\section*{How oxygen uptake from water vapour responds to the growth conditions of an AlInP cladding layer}

An AlInP cladding layer grows by metal-organic vapour phase epitaxy at 680~$^\circ$C from a gas that carries a trace of water. One condition is changed: the water content, the phosphine flow, the group III supply, the thickness of the gas film above the wafer, the reactor pressure, the temperature or the aluminium fraction. Does the oxygen concentration in the layer rise or fall, and by what factor?

Each answer follows from one ratio, the flux of oxygen into the crystal divided by the flux of metal atoms that bury it. We derive this ratio for a stagnant-film model and then treat each change twice, first by reasoning and then by calculation.

\subsection*{The film model}

The results hold under five premises.
\begin{enumerate}
\item The gas is at rest in a film of thickness $d$, between the growing surface at $z=0$ and a well-mixed stream at $z=d$. Water and the group III precursors cross the same film. The gas is ideal, at uniform temperature $T$ and total pressure $P$, so a species of partial pressure $p$ has the number density $c=p/(k_{\mathrm B}T)$, where $k_{\mathrm B}$ is Boltzmann's constant.
\item Water and the precursors are dilute in the carrier gas. They cross the film by steady diffusion according to Fick's law and do not react inside it.
\item Each precursor molecule carries one metal atom and is consumed on arrival, so its density at the surface is zero. Phosphine is in excess, and no metal evaporates again.
\item Water is the sole source of oxygen. It reacts at the rate $kc_s$ per unit area, where $c_s$ is its density at the surface and $k$ is the surface reaction velocity. Each reaction leaves one oxygen atom in the crystal for good; water that returns to the gas is not counted in $k$. The velocity $k$ is independent of $c_s$, of the growth rate and of the phosphine pressure.
\item Oxygen is dilute in the solid and does not affect the growth rate. The number density $N_{\mathrm{III}}$ of group III sites is constant.
\end{enumerate}
Fluxes count as positive towards the surface, so $J=D\,dc/dz$ for a species with diffusion coefficient $D$. The partial pressures $p_w$ of water and $p_{\mathrm{III}}$ of the precursors are those in the stream.

\subsection*{From two fluxes to the oxygen concentration}

In the steady state each flux is the same at every height, so each density is linear in $z$. The aluminium and indium precursors both fall to zero at the surface, and their fluxes add:
\begin{equation}
J_{\mathrm{III}}=\frac{D_{\mathrm{Al}}p_{\mathrm{Al}}+D_{\mathrm{In}}p_{\mathrm{In}}}{k_{\mathrm B}Td}
=\frac{D_{\mathrm{III}}\,p_{\mathrm{III}}}{k_{\mathrm B}Td}.
\label{eq:metal}
\end{equation}
Here $p_{\mathrm{III}}=p_{\mathrm{Al}}+p_{\mathrm{In}}$, and the second form defines $D_{\mathrm{III}}$ as the pressure-weighted mean of the two coefficients. The growth rate is $G=J_{\mathrm{III}}/N_{\mathrm{III}}$, and the aluminium fraction in Al$_x$In$_{1-x}$P is $x=D_{\mathrm{Al}}p_{\mathrm{Al}}/(D_{\mathrm{III}}p_{\mathrm{III}})$.

Water has the density $c_w=p_w/(k_{\mathrm B}T)$ in the stream. What diffuses through the film must react at the surface:
\begin{equation}
J_w=\frac{D_w}{d}\,(c_w-c_s)=kc_s .
\end{equation}
Solving for $c_s$ and inserting it gives
\begin{equation}
c_s=\frac{c_w}{1+kd/D_w},\qquad J_w=\frac{c_w}{d/D_w+1/k}.
\label{eq:water}
\end{equation}
The water thus passes two resistances in series, $d/D_w$ for the film and $1/k$ for the surface.

In a time $t$, unit area of the wafer gains $J_wt$ oxygen atoms and a volume $Gt$ of crystal. The oxygen concentration is therefore $[\mathrm O]=J_w/G$, and Eqs.~\eqref{eq:metal} and \eqref{eq:water} give
\begin{equation}
\boxed{\;\frac{[\mathrm O]}{N_{\mathrm{III}}}=\frac{p_w}{p_{\mathrm{III}}}\,\frac{D_w}{D_{\mathrm{III}}}\,\frac{1}{1+D_w/(kd)}\;}
\label{eq:result}
\end{equation}
The last factor is less than one and tends to one as $k\to\infty$. The upper bound for this film model is the transport-limited uptake
\begin{equation}
[\mathrm O]_{\max}=N_{\mathrm{III}}\,\frac{p_w}{p_{\mathrm{III}}}\,\frac{D_w}{D_{\mathrm{III}}}.
\label{eq:bound}
\end{equation}
It does not contain $d$, because in this limit both fluxes are proportional to $1/d$.

\subsection*{A rule for any change}

Define the Damk\"ohler number $\mathrm{Da}$, the ratio of the film resistance to the surface resistance, and the film's share $\theta$ of the total resistance:
\begin{equation}
\mathrm{Da}=\frac{kd}{D_w},\qquad \theta=\frac{\mathrm{Da}}{1+\mathrm{Da}}.
\end{equation}
Then $[\mathrm O]=\theta\,[\mathrm O]_{\max}$ and $c_s=(1-\theta)c_w$. For $\theta\to0$ the surface sees the full water density of the stream, and the reaction limits the uptake. For $\theta\to1$ the surface is depleted of water, and diffusion limits it.

Logarithmic differentiation of Eq.~\eqref{eq:result} gives the response to small changes, written $\delta$:
\begin{equation}
\delta\ln[\mathrm O]=\delta\ln\frac{p_w}{p_{\mathrm{III}}}+\delta\ln\frac{D_w}{D_{\mathrm{III}}}+(1-\theta)\,\delta\ln\mathrm{Da}.
\label{eq:small}
\end{equation}
The first two terms move the bound and act with full strength. The third moves the layer towards or away from the bound and is weakened by the factor $1-\theta$.

For a finite change, let primes mark the new values and put $s=\mathrm{Da}'/\mathrm{Da}$. Since $\theta'/\theta=s(1+\mathrm{Da})/(1+s\,\mathrm{Da})$, the oxygen concentration is multiplied by
\begin{equation}
\rho=\frac{[\mathrm O]'}{[\mathrm O]}=\frac{[\mathrm O]'_{\max}}{[\mathrm O]_{\max}}\,F,\qquad
F=\frac{1}{\theta+(1-\theta)/s},
\label{eq:finite}
\end{equation}
with $\theta$ taken before the change. The denominator of $F$ is a weighted mean of $1$ and $1/s$, so $F$ lies between $1$ and $s$. Every change now raises two questions: does it move the bound, and does it move $\mathrm{Da}$?

\subsection*{The reference run}

The reference conditions are $T=$ 953.15~K, $P=$ 10000~Pa, $p_{\mathrm{III}}=$ 1~Pa and $x=$ 0.5. The water mole fraction $p_w/P$ is 1.0~ppb, where ppb means parts in $10^9$.

The model parameters are assumed: $d=$ 1~cm, $D_w=$ 60~cm$^2$/s, $D_{\mathrm{III}}=$ 20~cm$^2$/s for both precursors, and $N_{\mathrm{III}}=$ 2.2 × 10²²~cm$^{-3}$. We compare a slow surface with an assumed $k=$ 20~cm/s and a fast surface with an assumed $k=$ 600~cm/s. All results below belong to this model of the cladding layer and are not measured properties of AlInP.

Equation~\eqref{eq:metal} gives a growth rate of 0.691~nm/s, and Eq.~\eqref{eq:bound} gives $[\mathrm O]_{\max}=$ 6.60 × 10¹⁷~cm$^{-3}$. The two surfaces start from the following states.
\begin{center}
\begin{tabular}{lccc}
\hline
Surface & $\mathrm{Da}$ & $\theta$ & $[\mathrm O]$ (cm$^{-3}$)\\
\hline
slow & 0.333 & 0.250 & 1.65 × 10¹⁷\\
fast & 10 & 0.909 & 6.00 × 10¹⁷\\
\hline
\end{tabular}
\end{center}
The surface supplies the larger resistance in the first case and the film in the second. The velocities differ by a factor of 30, but the oxygen concentrations differ by a factor of 3.64, because the fast surface is already close to the bound.

To follow changes of flow we need to know where the water comes from. We assume that in the reference run the carrier gas brings a share $\varphi_c=$ 0.3, the phosphine $\varphi_{\mathrm V}=$ 0.6 and the group III sources $\varphi_{\mathrm{III}}=$ 0.1. The shares add up to one. Each source contributes to $p_w$ in proportion to its own supply, by which we mean its partial pressure in the stream, and the two metal sources bring equal amounts per metal atom. Changes in the precursor and phosphine flows are taken to leave the carrier's contribution, $d$ and the diffusion coefficients unchanged.

\subsection*{Change 1: more water, or more phosphine}

\emph{Reasoning.} The equations for water are linear, and water does not affect the growth rate. The oxygen concentration must therefore follow $p_w$ in proportion, on either surface. Phosphine is in excess and does not enter $k$, so it acts through the water that it carries. More phosphine raises the oxygen, but less than in proportion, since the other sources stay as they were.

\emph{Calculation.} Here $s=1$ and $F=1$. Doubling all the water gives $\rho=2$. Doubling the phosphine flow adds $\varphi_{\mathrm V}p_w$ to the water pressure, so
\begin{equation}
\rho=1+\varphi_{\mathrm V},
\end{equation}
which is 1.60. Drying the phosphine completely at its original flow gives $\rho=1-\varphi_{\mathrm V}$, or 0.400. Neither factor contains $\theta$, so the response to the phosphine flow measures that source's share of the water without knowledge of $k$.

\subsection*{Change 2: the group III supply is doubled}

\emph{Reasoning.} Doubling both metal precursors doubles the growth rate. If the water flux stayed fixed, the same oxygen would be spread through twice the volume and its concentration would halve. The water that arrives with the metal sources doubles too, however, and that part is not diluted. We expect a fall by less than a factor of two.

\emph{Calculation.} Again $s=1$. The water pressure is multiplied by $1+\varphi_{\mathrm{III}}$ and $p_{\mathrm{III}}$ by two, so
\begin{equation}
\rho=\frac{1+\varphi_{\mathrm{III}}}{2},
\end{equation}
which is 0.550. If the phosphine is doubled as well, to hold the V/III ratio of the supply pressures, the carrier's water is the one part left to be diluted:
\begin{equation}
\rho=\frac{\varphi_c+2\varphi_{\mathrm V}+2\varphi_{\mathrm{III}}}{2}=1-\frac{\varphi_c}{2}.
\end{equation}
This is 0.850. The same doubling of the growth rate thus removes 45\% of the oxygen at fixed phosphine flow and 15\% at fixed V/III ratio.

\subsection*{Change 3: the film is made half as thick}

\emph{Reasoning.} Suppose the gas flow over the wafer is altered so that $d$ halves at fixed partial pressures. The metal flux doubles, because the film is its whole resistance. For water, the film resistance halves and the surface resistance stays, so the water flux grows by less than a factor of two. The oxygen concentration falls. The fall should be larger on the slow surface, whose water flux gains less from a thinner film.

\emph{Calculation.} The bound is unchanged and $s=1/2$, so Eq.~\eqref{eq:finite} gives
\begin{equation}
\rho=\frac{1}{2-\theta}.
\label{eq:half}
\end{equation}
This is 0.571 on the slow surface and 0.917 on the fast one. The limits are $1/2$ for $\theta\to0$ and $1$ for $\theta\to1$.

\emph{The same change at fixed growth rate.} Now let $p_{\mathrm{III}}$ be halved along with $d$, so that $G$ keeps its value. The phosphine partial pressure and the carrier's contribution to $p_w$ stay fixed. There is no extra dilution, and water reaches the surface more easily, which raises the oxygen. Against this, half of the water from the metal sources is gone. The bound is multiplied by $2(1-\varphi_{\mathrm{III}}/2)$, and $F$ is still given by Eq.~\eqref{eq:half}:
\begin{equation}
\rho=\frac{2-\varphi_{\mathrm{III}}}{2-\theta}.
\end{equation}
The oxygen rises if $\theta>\varphi_{\mathrm{III}}$. Both model surfaces meet this condition, with $\rho=$ 1.09 for the slow one and 1.74 for the fast one. The sign of the response to a thinner film therefore depends on whether the supply or the growth rate is held fixed.

\subsection*{Change 4: the reactor pressure is halved}

We hold the mole fractions, $T$ and $d$ fixed and use the dilute-gas law $D\propto1/P$ for all species.

\emph{Reasoning.} Every density in the stream halves and every diffusion coefficient doubles. The metal flux, which depends on their product, is unchanged, and so is the largest water flux that the film can deliver. The surface reaction gains nothing from faster diffusion and works on a lower water density. The oxygen must fall, and fall further where the surface is the main resistance.

\emph{Calculation.} The ratios $p_w/p_{\mathrm{III}}$ and $D_w/D_{\mathrm{III}}$ stay fixed, so the bound does not move. Doubling $D_w$ gives $s=1/2$, and Eq.~\eqref{eq:half} applies again. The concentration falls to 9.43 × 10¹⁶~cm$^{-3}$ on the slow surface and to 5.50 × 10¹⁷~cm$^{-3}$ on the fast one. These are the reductions that the thinner film gave at fixed supply, obtained here at unchanged growth rate.

\subsection*{Change 5: the temperature is raised}

Let $T$ rise by $\Delta T=$ 30~K at fixed pressures and fixed $d$. We assume $D\propto T^n$ for all species, with $n=$ 1.75, and $k\propto\exp[-E/(k_{\mathrm B}T)]$. Since $k$ describes the net retention of oxygen, we allow the apparent activation energy $E$ to have either sign. A positive $E$ describes a surface whose $k$ rises with temperature, and a negative $E$ one whose $k$ falls. We compare the assumed values $E=\pm$0.5~eV, with $k$ at the reference temperature unchanged.

\emph{Reasoning.} The two diffusion coefficients grow by the same factor, so the bound stays fixed. Temperature acts through $\mathrm{Da}=kd/D_w$, in which $k$ competes with $D_w$. The oxygen rises if $k$ grows faster than $D_w$ and falls if it does not keep pace. Equation~\eqref{eq:small} makes this quantitative:
\begin{equation}
\frac{\partial\ln[\mathrm O]}{\partial T}=\frac{1-\theta}{T}\left(\frac{E}{k_{\mathrm B}T}-n\right).
\label{eq:slope}
\end{equation}
The sign changes at $E=nk_{\mathrm B}T$, which is 0.144~eV at the reference temperature. The assumed positive $E$ lies above this threshold, so it gives a rise, and the negative $E$ gives a fall. For the slow surface with positive $E$, the slope times $\Delta T$ estimates $\ln\rho$ as 0.102.

\emph{Calculation.} With $T'=T+\Delta T$,
\begin{equation}
s=\left(\frac{T}{T'}\right)^{n}\exp\left[\frac{E}{k_{\mathrm B}}\left(\frac1T-\frac1{T'}\right)\right],\qquad \rho=F.
\end{equation}
For positive $E$ we find $s=$ 1.14, so $\rho=$ 1.10 on the slow surface and 1.01 on the fast one. The first value corresponds to $\ln\rho=$ 0.0970, within a tenth of the estimate from Eq.~\eqref{eq:slope}. For negative $E$ we find $s=$ 0.787, with $\rho=$ 0.831 and 0.976. In all four cases the growth rate is multiplied by $(T'/T)^{n-1}$, which is 1.02.

A weak response to temperature thus does not imply a small $|E|$. The factor $1-\theta$ suppresses the response for any fixed $E$ as the uptake approaches the transport limit.

\subsection*{Change 6: the aluminium fraction is raised}

Let $x$ rise from 0.5 to 0.55 at fixed $p_{\mathrm{III}}$. With equal diffusion coefficients for the two precursors, the growth rate stays fixed. We assume that water reacts at aluminium sites and not at indium sites, and that the surface has the composition of the layer, so that $k\propto x$.

\emph{Reasoning.} The bound does not move, and $k$ grows by 10\%. By Eq.~\eqref{eq:small} the oxygen should rise by about $1-\theta$ times this amount, or 7.5\% on the slow surface and 0.91\% on the fast one. The added sites are of little use where the film already restricts the delivery of water.

\emph{Calculation.} With $s=x'/x$, Eq.~\eqref{eq:finite} gives rises of 7.3\% and 0.83\%. Both lie below the linear estimates, because the more reactive surface lowers its own water density $c_s$. No increase of $k$, however large, can multiply the oxygen by more than $1/\theta$, which is 4 for the slow surface and 1.10 for the fast one.

\subsection*{The responses side by side}

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $G'/G$ & $\rho$, slow & $\rho$, fast\\
\hline
All water doubled & 1 & 2 & 2\\
Phosphine doubled & 1 & 1.60 & 1.60\\
Group III supply doubled & 2 & 0.550 & 0.550\\
Group III supply and phosphine doubled & 2 & 0.850 & 0.850\\
Film halved, supply fixed & 2 & 0.571 & 0.917\\
Film halved, growth rate fixed & 1 & 1.09 & 1.74\\
Pressure halved & 1 & 0.571 & 0.917\\
Temperature raised, $E>0$ & 1.02 & 1.10 & 1.01\\
Temperature raised, $E<0$ & 1.02 & 0.831 & 0.976\\
Aluminium fraction raised & 1 & 1.07 & 1.01\\
\hline
\end{tabular}
\end{center}
The first four changes move the bound and leave $\mathrm{Da}$ alone, so they cannot tell the two surfaces apart. The other six alter $\mathrm{Da}$, so their size carries information about $\theta$.

Equation~\eqref{eq:finite} extends these six responses to any surface, and the figure plots them against $\mathrm{Da}$ before the change, with the same steps as in the table and with the slow and fast surfaces marked. The five changes that leave the bound fixed give $\rho\to s$ at small $\mathrm{Da}$, where the reaction limits the uptake, and fade to $\rho\to1$ at large $\mathrm{Da}$, where diffusion limits it. Halving the film at fixed growth rate also moves the bound, so its curve crosses one at $\theta=\varphi_{\mathrm{III}}=$ 0.1 and rises towards $2-\varphi_{\mathrm{III}}=$ 1.9.

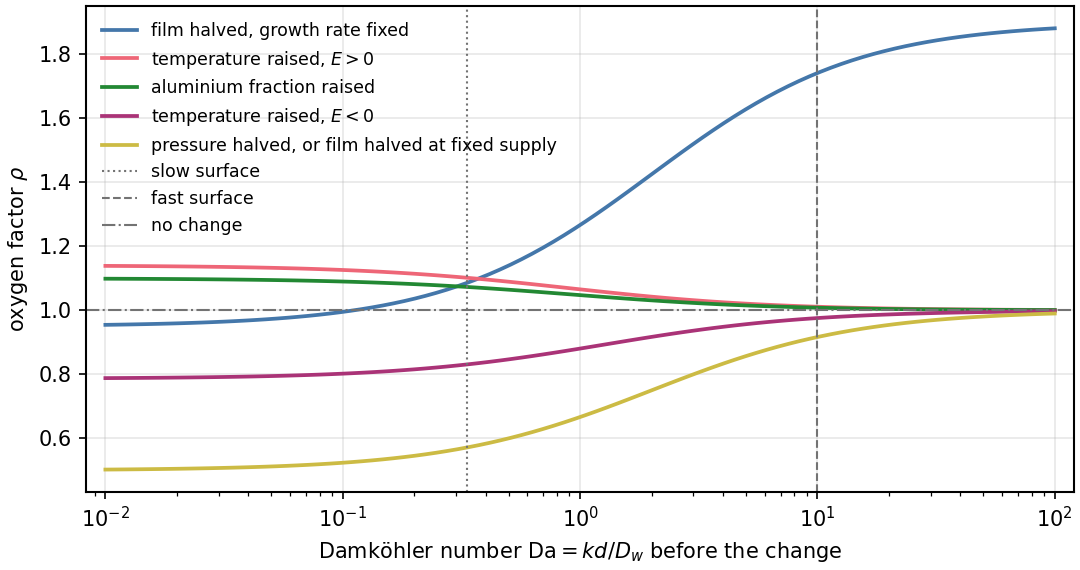

\subsection*{Reading a response backwards}

Take a reactor with the reference settings and transport parameters, but with unknown $k$ and unknown water content. Suppose, as made-up readings, that the layer contains 2 × 10¹⁷~cm$^{-3}$ of oxygen and that halving the pressure as in Change 4 multiplies this by 0.6. Inverting Eq.~\eqref{eq:half} and using the definition of $\theta$ and Eq.~\eqref{eq:result} gives
\begin{equation}
\theta=2-\frac1\rho,\qquad k=\frac{D_w}{d}\,\frac{\theta}{1-\theta},\qquad
p_w=\frac{p_{\mathrm{III}}}{\theta}\,\frac{D_{\mathrm{III}}}{D_w}\,\frac{[\mathrm O]}{N_{\mathrm{III}}}.
\end{equation}
The readings yield $\theta=$ 0.333, $k=$ 30~cm/s and a water mole fraction of 0.909~ppb. Without the second run, $\theta\le1$ would still show that the stream holds at least 0.303~ppb. A ratio below $1/2$ or above $1$ would contradict at least one premise of the model or of the pressure change.

The bound also sets a purity requirement that needs no value of $k$. To keep the oxygen at or below a target $[\mathrm O]_t$ on any surface within the model, it is sufficient that
\begin{equation}
\frac{p_w}{P}\le\frac{p_{\mathrm{III}}}{P}\,\frac{D_{\mathrm{III}}}{D_w}\,\frac{[\mathrm O]_t}{N_{\mathrm{III}}}.
\end{equation}
For a target of 10¹⁷~cm$^{-3}$ in the model cladding layer, the stream may carry up to 0.152~ppb of water. At fixed group III mole fraction this limit stays the same when the film thickness, the pressure, the temperature or the aluminium fraction is changed as above, because none of these changes moves the bound.